\section*{Kepler period, collapse and revival of a circular Rydberg packet}

\textbf{Question.} I superpose circular states of hydrogen centred on $n=320$. I expect the packet to run round the Kepler orbit, but the levels are not equally spaced. How do I derive the orbital period, the time after which the packet spreads, and the time at which it comes back? Why should it come back half a period out of step?

\textbf{Answer.} Expand the energy in the quantum number. The linear term rotates the packet rigidly, the quadratic term disperses it, and because the quantum number is an integer, the quadratic phases realign.

\subsection*{Premises}

Take a nonrelativistic, spinless, isolated one-electron atom with nuclear charge $Z$ and no radiative decay. Let $\mu$ be the reduced mass and use units with $\hbar=\mu=e^2/(4\pi\varepsilon_0)=1$. The bound levels are
\begin{equation}
E_n=-\frac{Z^2}{2n^2}.
\end{equation}
A circular state $|n\rangle$ has $l=m=n-1$. Write $n=n_0+k$ and prepare
\begin{equation}
|\Psi(0)\rangle=\sum_k c_k\,|n_0+k\rangle,\qquad c_k=\sqrt{p_k},\qquad p_k=\frac{e^{-k^2/2\sigma^2}}{\sum_j e^{-j^2/2\sigma^2}} .
\end{equation}
Here $\sigma$ is the spread $\Delta n$, with $1\lesssim\sigma\ll n_0$, so that $k$ may be summed over all integers.

\subsection*{Two time scales from one expansion}

The derivatives at $n_0$ are $E'=Z^2/n_0^3$, $E''=-3Z^2/n_0^4$ and $E'''=12Z^2/n_0^5$. Taylor's theorem gives
\begin{equation}
E_{n_0+k}-E_{n_0}=\frac{Z^2}{n_0^3}k-\frac{3Z^2}{2n_0^4}k^2+\frac{2Z^2}{n_0^5}k^3-\dots
\end{equation}
Define $T_{\rm cl}$ and $T_{\rm rev}$ as the times at which the linear and quadratic phases equal $2\pi$ in magnitude for $k=1$:
\begin{equation}
T_{\rm cl}=\frac{2\pi n_0^3}{Z^2},\qquad
T_{\rm rev}=\frac{4\pi n_0^4}{3Z^2}=\frac{2n_0}{3}\,T_{\rm cl}.
\end{equation}
The first is the Kepler period. A classical circular orbit of radius $a$ has energy $-Z/(2a)$ and period $2\pi a^{3/2}/\sqrt Z$. Equating its energy to $E_{n_0}$ gives $a=n_0^2/Z$, and the period becomes $2\pi n_0^3/Z^2$.

Dropping the cubic and higher terms for now, and omitting the common phase $e^{-iE_{n_0}t}$,
\begin{equation}
|\Psi(t)\rangle=\sum_k c_k\,e^{-2\pi i k t/T_{\rm cl}}\,e^{+2\pi i k^2t/T_{\rm rev}}\,|n_0+k\rangle .
\end{equation}
The quadratic phase is positive because $E''<0$.

For circular states $L_z|n_0+k\rangle=(n_0+k-1)|n_0+k\rangle$. The operator
\begin{equation}
U(\alpha)=e^{-i\alpha(L_z-n_0+1)},\qquad U(\alpha)|n_0+k\rangle=e^{-ik\alpha}|n_0+k\rangle,
\end{equation}
is therefore a rotation by $\alpha$ about $z$, times a constant phase. The linear term alone turns the whole three-dimensional packet rigidly through $2\pi t/T_{\rm cl}$.

\subsection*{Dephasing}

Compare $|\Psi(t)\rangle$ with the rigidly rotated packet. Their overlap is
\begin{equation}
S(t)=\sum_k p_k\,e^{2\pi i k^2t/T_{\rm rev}} .
\end{equation}
Put $y=4\pi\sigma^2t/T_{\rm rev}$. Each unnormalised term is then $e^{-k^2(1-iy)/2\sigma^2}$. By Poisson summation the sum equals the Gaussian integral plus terms smaller by factors $e^{-2\pi^2m^2\sigma^2/(1+y^2)}$, with $m=\pm1,\pm2,\dots$. For $2\pi^2\sigma^2\gg1+y^2$ the integral suffices:
\begin{equation}
S(t)=(1-iy)^{-1/2},\qquad |S(t)|^2=\left[1+\left(\frac{4\pi\sigma^2t}{T_{\rm rev}}\right)^2\right]^{-1/2}.
\end{equation}
This falls to one half at $y=\sqrt3$, that is, at
\begin{equation}
t_{\rm d}=\frac{\sqrt3}{4\pi}\,\frac{T_{\rm rev}}{\sigma^2}.
\end{equation}
The packet thus loses its initial shape in a time of order $T_{\rm rev}/(\Delta n)^2$.

\subsection*{Collapse round the orbit}

Losing the initial shape differs from losing all localisation in azimuth. For the latter, follow $\langle e^{-i\phi}\rangle$. This operator lowers $m$ by one, so between circular states it connects $n_0+k+1$ to $n_0+k$. Take its matrix element as a constant $g$ over the packet, as a further premise. Since $k^2+(k+1)^2=2(k+\tfrac12)^2+\tfrac12$,
\begin{equation}
\langle e^{-i\phi}\rangle\propto g\,e^{-2\pi i t/T_{\rm cl}}\sum_k e^{-(k+1/2)^2/2\sigma^2}\,e^{i\beta(k+1/2)},\qquad \beta=\frac{4\pi t}{T_{\rm rev}} .
\end{equation}
Poisson summation, with the offset $\tfrac12$ supplying the signs, gives
\begin{equation}
\langle e^{-i\phi}\rangle\propto g\,e^{-2\pi i t/T_{\rm cl}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-\sigma^2(\beta-2\pi m)^2/2}.
\end{equation}
The $m=0$ term describes the collapse: it decays as $e^{-8\pi^2\sigma^2t^2/T_{\rm rev}^2}$ and reaches $e^{-1/2}$ at
\begin{equation}
t_{\rm c}=\frac{T_{\rm rev}}{4\pi\sigma}.
\end{equation}
This time scales as $1/\Delta n$, and $t_{\rm c}/t_{\rm d}=\sigma/\sqrt3$. The $m=1$ term peaks at $t=T_{\rm rev}/2$. Its minus sign means that the packet is then displaced by half an orbit from the rigidly rotating one.

How does the spread $\sigma$ affect the collapse and the return half an orbit out of step? The plot shows the sum above with the Kepler rotation factored out, relative to its value at $t=0$, for assumed spreads $\sigma=1$ and $\sigma=2$, with $g$ constant and the cubic and higher terms dropped. The larger spread collapses sooner and returns for a shorter time, but both curves reach $-1$ at $T_{\rm rev}/2$: the localisation is fully restored, on the opposite side of the orbit.

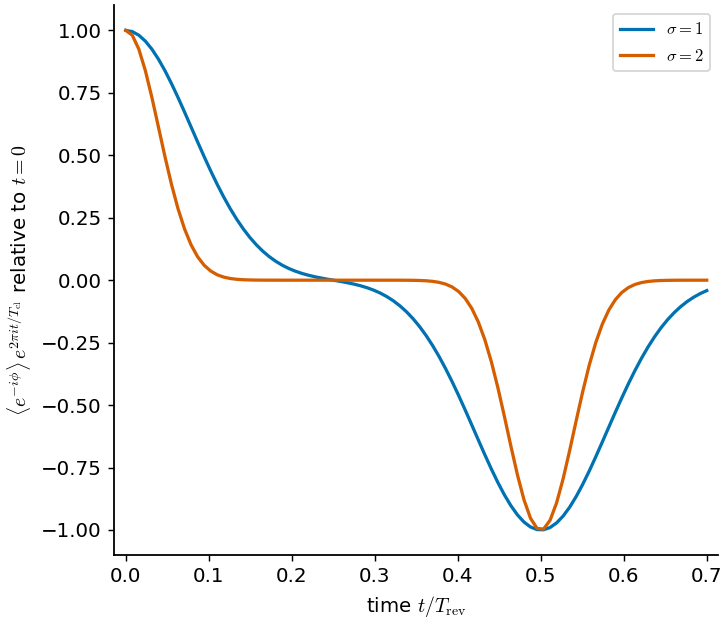

\subsection*{Revival and fractional revivals}

The same displacement follows for the complete state. At $t=T_{\rm rev}/2$ the quadratic factor is $e^{i\pi k^2}=(-1)^k=e^{i\pi k}$, because $k^2$ and $k$ have the same parity. Hence
\begin{equation}
|\Psi(T_{\rm rev}/2)\rangle=U\!\left(\frac{2\pi}{T_{\rm cl}}\left[\frac{T_{\rm rev}}{2}-\frac{T_{\rm cl}}{2}\right]\right)|\Psi(0)\rangle .
\end{equation}
The packet has reformed, shifted by half a period. At $t=T_{\rm rev}$ the quadratic factor is 1 and the shift is absent.

Now let $t=(p/q)T_{\rm rev}$ with $p,q$ coprime positive integers. The factor $e^{2\pi i pk^2/q}$ has period $q$ in $k$, so it has a finite Fourier expansion:
\begin{equation}
e^{2\pi i pk^2/q}=\sum_{s=0}^{q-1}a_s e^{-2\pi i sk/q},\qquad
a_s=\frac1q\sum_{k=0}^{q-1}e^{2\pi i(pk^2+sk)/q}.
\end{equation}
Each exponential in $k$ is a rotation, so
\begin{equation}
|\Psi(t)\rangle=\sum_{s=0}^{q-1}a_s\,U\!\left(\frac{2\pi t}{T_{\rm cl}}+\frac{2\pi s}{q}\right)|\Psi(0)\rangle .
\end{equation}
To find the weights, write $|a_s|^2$ as a double sum over $k$ and $k'=k+d$:
\begin{equation}
|a_s|^2=\frac1{q^2}\sum_{d=0}^{q-1}e^{2\pi i(pd^2+sd)/q}\sum_{k=0}^{q-1}e^{4\pi i pkd/q}.
\end{equation}
The inner sum is $q$ if $q$ divides $2pd$, and zero otherwise. For odd $q$ this leaves $d=0$. For even $q$ it leaves $d=0$ and $d=q/2$, and $p$ is then odd. Therefore
\begin{equation}
|a_s|^2=\begin{cases}1/q, & q\ \text{odd},\\[2pt] \left[1+(-1)^{s+q/2}\right]/q, & q\ \text{even}.\end{cases}
\end{equation}
There are $r=q$ equally weighted copies for odd $q$ and $r=q/2$ for even $q$, spaced by $2\pi/r$ round the orbit. For $r\ge2$, neighbouring copies have an overlap proportional to $\sum_m e^{-\sigma^2(2\pi/r-2\pi m)^2/2}$, so they are distinct when $r\ll2\pi\sigma$. At $T_{\rm rev}/4$, for example, there are two copies on opposite sides of the orbit.

\subsection*{What the cubic term does to the revival}

At $T_{\rm rev}/2$ the cubic term adds the phase $\theta_k=-4\pi k^3/(3n_0)$. Let $F$ be the squared overlap of the true state with the reformed packet found above. For independent $k,k'$ drawn from $p_k$, the inequality $\cos x\ge1-x^2/2$ gives
\begin{equation}
F=\langle\cos(\theta_k-\theta_{k'})\rangle\ge1-\operatorname{Var}\theta
=1-\frac{80\pi^2}{3}\,\frac{\sigma^6}{n_0^2},
\end{equation}
where the Gaussian moment $\langle k^6\rangle=15\sigma^6$ was used and terms beyond the cubic were dropped. A good revival at $T_{\rm rev}/2$ is thus guaranteed when $\sigma^3\ll n_0$.

\subsection*{Numbers for hydrogen at $n_0=320$}

Set $Z=1$ and assume a spread $\sigma=2$. The unit of time is $\hbar m_e/(\mu E_{\rm h})$, with $E_{\rm h}$ the hartree and $\mu$ the electron--proton reduced mass. The formulas give:
\begin{itemize}
\item Kepler period: $T_{\rm cl}=4.98$ ns.
\item Revival time: $T_{\rm rev}=1063$ ns, or 213.3 Kepler periods.
\item Squared overlap $|S|^2$ with the rigidly rotated packet equal to one half: $t_{\rm d}=36.6$ ns.
\item Azimuthal collapse: $t_{\rm c}=42.3$ ns.
\item Reformed packet, half a period out of step: $T_{\rm rev}/2=532$ ns.
\end{itemize}

Summing over the full energies $-1/(2n^2)$, instead of their expansion, gives $F=0.892$ at $T_{\rm rev}/2$; the cubic bound is 0.836. The reformed packet passes its starting point at half-integer multiples of $T_{\rm cl}$. The one nearest to $T_{\rm rev}/2$ is $t=106.5\,T_{\rm cl}=531$ ns, where the same full-energy sum gives a probability $|\langle\Psi(0)|\Psi(t)\rangle|^2=0.892$ of finding the initial state.